Oxygen atoms on the floor of a resist trench: view factors for trench and hole

PROBLEM

A long trench in a resist film has width w = 100 nm and depth d = 200 nm, so its aspect ratio is A = d/w = 2. The gas above it contains oxygen atoms with number density n = 10¹³ cm⁻³ and gas temperature T_g = 400 K. The mass of an oxygen atom is m = 15.999 amu.

The model rests on these premises:

• The oxygen atoms above the opening are uniform in density, at rest as a gas, and have a Maxwell velocity distribution.
• Atoms fly in straight lines inside the feature, without collisions with each other or with other gas particles.
• Every atom that hits a sidewall or the floor is lost there. This loss probability of 1 is assumed.
• The trench has vertical walls, a flat floor and infinite length.

Find:

(a) the flux Γ₀ of oxygen atoms through the plane of the opening;
(b) the area-averaged flux on the trench floor, the arrival rate per length of trench, and the local flux at the centre and at the corner of the floor;
(c) the area-averaged flux on the floor of a round hole with depth d and diameter w, and its arrival rate;
(d) the error made when the trench average is computed from 10 equal floor cells, each represented by its midpoint;
(e) the number of Monte Carlo trajectories that gives the average floor flux with a relative standard error of 1 %, for the trench and for the hole.

Convention: flux means atoms per area and time that arrive on one side of a surface. The view factor from floor to opening is the area-averaged floor flux divided by Γ₀. It is called T for the trench and H for the hole.

SOLUTION

(a) Flux through the opening

In a Maxwell gas at rest, the velocity directions are isotropic. The atoms that cross a surface within a solid angle dΩ, at an angle θ to its normal, contribute the flux

dΓ = n v̄ cosθ dΩ/(4π), with the mean speed v̄ = √(8 k_B T_g/(π m)).

The integral of cosθ dΩ over a hemisphere is π. Hence

Γ₀ = n v̄/4 = n √(k_B T_g/(2π m)),

and the directional flux can be written as

dΓ = (Γ₀/π) cosθ dΩ.  (1)

With m = 2.66 × 10⁻²⁶ kg and k_B T_g = 5.52 × 10⁻²¹ J, the square root is 182 m/s, or 1.82 × 10⁴ cm/s. Therefore

Γ₀ = 10¹³ cm⁻³ × 1.82 × 10⁴ cm/s = 1.82 × 10¹⁷ cm⁻² s⁻¹.

(b) Trench floor

Step 1: turn the solid angle into a plane area. Take a point on the floor and describe each upward direction by its unit vector (u_x, u_y, u_z). Here x runs across the trench, y along it and z upwards. With polar angle θ and azimuth ψ, u_x = sinθ cosψ and u_y = sinθ sinψ. The Jacobian gives

du_x du_y = sinθ cosθ dθ dψ = cosθ dΩ.

By equation (1), the local flux divided by Γ₀ is therefore the area of the visible directions in the (u_x, u_y) plane, divided by π. The full hemisphere fills the unit disc, with area π, and gives the ratio 1.

Step 2: find the visible area. Let the point lie at distance x from the left wall. In the cross-section, the left edge of the opening appears at an angle φ₁ from the vertical and the right edge at an angle φ₂, with

sinφ₁ = x/√(x² + d²),  sinφ₂ = (w − x)/√((w − x)² + d²).

A direction towards the right escapes through the opening if u_x ≤ u_z tanφ₂. On the limit of this region, u_z² = 1 − u_x² − u_y² gives

u_x²/sin²φ₂ + u_y² = 1.

This is an ellipse with semi-axes sinφ₂ and 1. The directions to the right fill half of it, with area (π/2) sinφ₂. The directions to the left fill an area (π/2) sinφ₁. The local view factor is thus

f(x) = (sinφ₁ + sinφ₂)/2.  (2)

Step 3: average over the floor. The two terms of equation (2) are mirror images and have the same average. So

T = (1/w) ∫₀ʷ x/√(x² + d²) dx = [√(w² + d²) − d]/w,

T = √(1 + A²) − A.  (3)

Since (√(1 + A²) − A)(√(1 + A²) + A) = 1, the same result reads T = 1/(√(1 + A²) + A).

Step 4: insert the numbers. For A = 2,

T = √(1 + A²) − A = 0.2361.

The average floor flux is

Γ_trench = T Γ₀ = 0.2361 × 1.82 × 10¹⁷ cm⁻² s⁻¹ = 4.29 × 10¹⁶ cm⁻² s⁻¹.

Multiplication by the floor width gives the arrival rate per length of trench:

Γ_trench w = 4.29 × 10⁴ atoms per second and per nm of length.

The local values follow from equation (2). At the centre, x = w/2 and

f = 1/√(1 + 4A²) = 0.2425, which gives a flux of 4.41 × 10¹⁶ cm⁻² s⁻¹.

At the corner, x = 0 and

f = 1/(2√(1 + A²)) = 0.2236, which gives a flux of 4.07 × 10¹⁶ cm⁻² s⁻¹.

The average lies between these two values.

Step 5: check the balance with the sidewalls. The floor and the opening have equal areas, so a fraction T of the entering atoms reaches the floor. The remaining fraction 1 − T must land on the two walls. Their combined area per length is 2d, against w for the opening, so the average wall flux should be

Γ_wall = Γ₀ (1 − T) w/(2d).  (4)

The wall flux can also be found directly. A wall point at depth z below the opening sees it between the angle arctan(z/w) and the angle π/2, both measured from the wall normal in the cross-section. The ellipse rule of step 2 gives the local wall view factor

g(z) = [1 − z/√(z² + w²)]/2.

Its average over the depth is

(1/d) ∫₀ᵈ g(z) dz = [d − √(w² + d²) + w]/(2d) = (1 − T) w/(2d),

in agreement with equation (4). Its value is 0.1910, so the average wall flux is 3.47 × 10¹⁶ cm⁻² s⁻¹. The walls receive a smaller flux than the floor here, but a fraction 0.764 of all entering atoms ends on them.

(c) Floor of the round hole

The hole has radius r = w/2. Its floor and its opening are two equal, parallel discs at distance d. Their view factor follows from a sphere that passes through both rims.

Step 1: place the sphere. Its centre lies on the axis, midway between the discs, and its radius S satisfies

S² = r² + (d/2)².

The plane of the opening cuts off an upper cap, and the plane of the floor cuts off a lower cap. Each cap has height h = S − d/2 and area 2πSh.

Step 2: replace the discs by the caps. Every straight line that meets both discs leaves the sphere through the two caps when it is extended. Conversely, every chord from one cap to the other crosses both planes inside the sphere, and hence crosses both discs. The two pairs of surfaces are joined by the same set of lines.

For a given direction, cosθ dA is the cross-section of a parallel beam. It does not depend on the surface on which the beam is counted. The integral of cosθ dA dΩ over the joining lines is therefore the same for the caps as for the discs. The caps are a geometric aid in this count, and no atom needs to travel outside the hole.

Step 3: integrate over the caps. For two surface elements at distance s,

cosθ₁ dA₁ dΩ₁ = cosθ₁ cosθ₂ dA₁ dA₂/s².

On a sphere, a chord makes the same angle θ with the normals at both ends, and its length s satisfies s/S = 2 cosθ. The kernel becomes a constant:

cosθ₁ cosθ₂/s² = 1/(4S²).

With equation (1), the number of atoms that reach the floor per time is

J = (Γ₀/π) (2πSh)²/(4S²) = π h² Γ₀.

Step 4: divide by the floor area πr² and by Γ₀:

H = (h/r)², with h/r = √(1 + (d/2r)²) − d/(2r).

Since d/(2r) = d/w = A, the ratio h/r equals the trench result (3). Hence

H = (√(1 + A²) − A)² = T².  (5)

The square relation holds for every A > 0 under the stated premises, provided that A means depth/width for the trench and depth/diameter for the hole.

The plot below shows both view factors against the aspect ratio, with a loss probability of 1 on all surfaces and a vertical line at the given A = 2. Both fall as A grows, and on the logarithmic scale the curve of the hole lies twice as far below 1 as that of the trench.

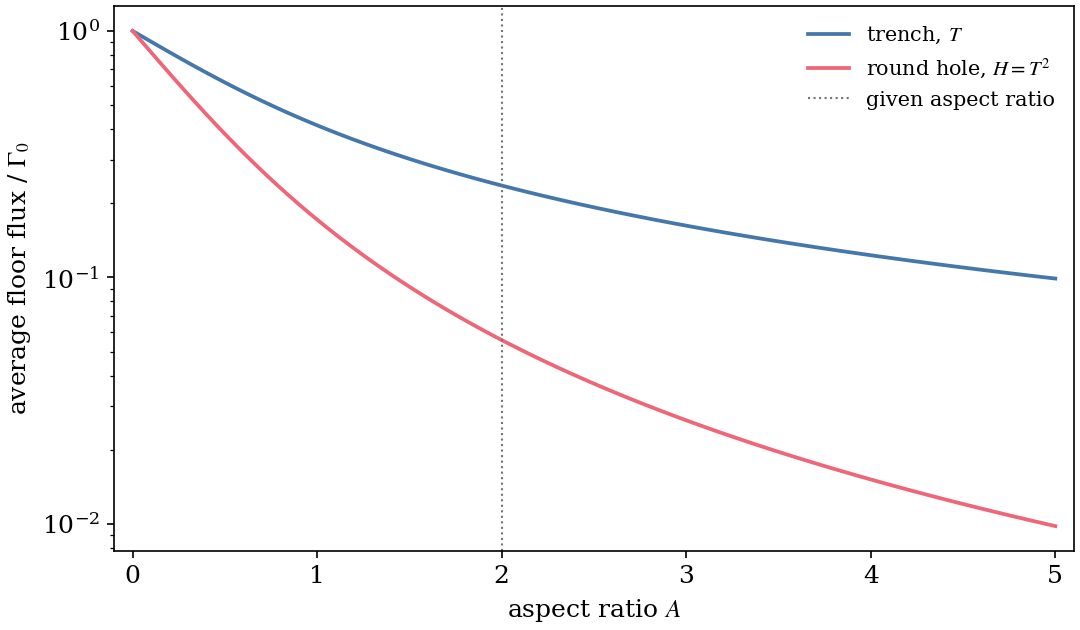

Step 5: insert the numbers.

H = 0.2361² = 0.05573

Γ_hole = H Γ₀ = 1.01 × 10¹⁶ cm⁻² s⁻¹

The floor area is πw²/4 = 7850 nm², so the arrival rate on the whole floor is

J = 7.96 × 10⁵ atoms per second.

The ratio Γ_hole/Γ_trench is T. At equal depth and equal opening width, the hole floor thus receives 23.6 % of the flux on the trench floor.

Step 6: check the hole by direct integration. Let u and v be the radial positions on the two discs, divided by r, and let D = d/r, which is twice A. For parallel discs, both cosines equal d/s, so the kernel is d²/s⁴. With a = D² + u² + v² and b = 2uv, the squared distance is s² = r²(a − b cosψ), where ψ is the azimuth between the two points. The integral over a full turn of ψ is

∫ dψ/(a − b cosψ)² = 2π a/(a² − b²)^(3/2).

What remains is

H = ∫₀¹ ∫₀¹ 4D² a u v/(a² − b²)^(3/2) du dv.

Numerical integration gives 0.0557281, and equation (5) gives 0.0557281.

(d) Error of 10 floor cells

Use the scaled position u = x/w and write q(u) = u/√(u² + A²). The local view factor is then [q(u) + q(1 − u)]/2. The midpoints of N equal cells are symmetric about the centre of the floor, so the discrete average is

T_N = (1/N) Σ q(u_i), with u_i = (i − 1/2)/N and i = 1 … N.

A Taylor expansion about the midpoint of one cell gives the integral over that cell as q(u_i)/N + q″(u_i) δ³/3, with the half-width δ = 1/(2N), up to terms of order N⁻⁵. Summed over the cells, the second term becomes [q′(1) − q′(0)] δ²/6 to leading order. With q′(u) = A²/(u² + A²)^(3/2), the error is

T_N − T = [1/A − A²/(1 + A²)^(3/2)] δ²/6 + O(N⁻⁴).  (6)

The leading term is positive, because q′ falls from u = 0 to u = 1. The midpoint rule therefore overestimates the average flux at this order.

For A = 2 and N = 10, the leading term is 5.93 × 10⁻⁵. The sum itself gives T_N − T = 5.93 × 10⁻⁵. Relative to T this is 0.0251 %, and the resulting flux error is

(T_N − T) Γ₀ = 1.08 × 10¹³ cm⁻² s⁻¹.

(e) Number of Monte Carlo trajectories

Start each trajectory at a uniformly distributed random point of the opening. Draw its direction with the probability cosθ dΩ/π, in accordance with equation (1). The floor and the opening have equal areas, so a trajectory hits the floor with probability p = T in the trench and p = T² in the hole.

Let K of N independent trajectories hit the floor. The estimate of the view factor is K/N. Since K is binomially distributed, the variance of the estimate is p(1 − p)/N. Its relative standard error is

ε = √((1 − p)/(p N)),

and the required number of trajectories is

N = (1 − p)/(p ε²).  (7)

For ε = 1 %, this gives

trench: N = (1 − T)/(T ε²) = 3.24 × 10⁴
hole: N = (1 − T²)/(T² ε²) = 1.69 × 10⁵

The ratio of the two numbers is (1 + T)/T = 1 + √(1 + A²) + A, which equals 5.24 here. The hole needs more trajectories because a smaller fraction of them reaches its floor.

The errors in (d) and (e) can be compared directly. For the trench, the standard error √(T(1 − T)/N) equals the error T_N − T of part (d) when N = 5.13 × 10⁷ trajectories.

RESULTS

Flux through the opening: 1.82 × 10¹⁷ cm⁻² s⁻¹
Trench floor, average: T = 0.2361, flux 4.29 × 10¹⁶ cm⁻² s⁻¹
Hole floor, average: T² = 0.05573, flux 1.01 × 10¹⁶ cm⁻² s⁻¹
Relative error of 10 midpoint cells, trench: 0.0251 %
Trajectories for 1 % standard error: 3.24 × 10⁴ for the trench, 1.69 × 10⁵ for the hole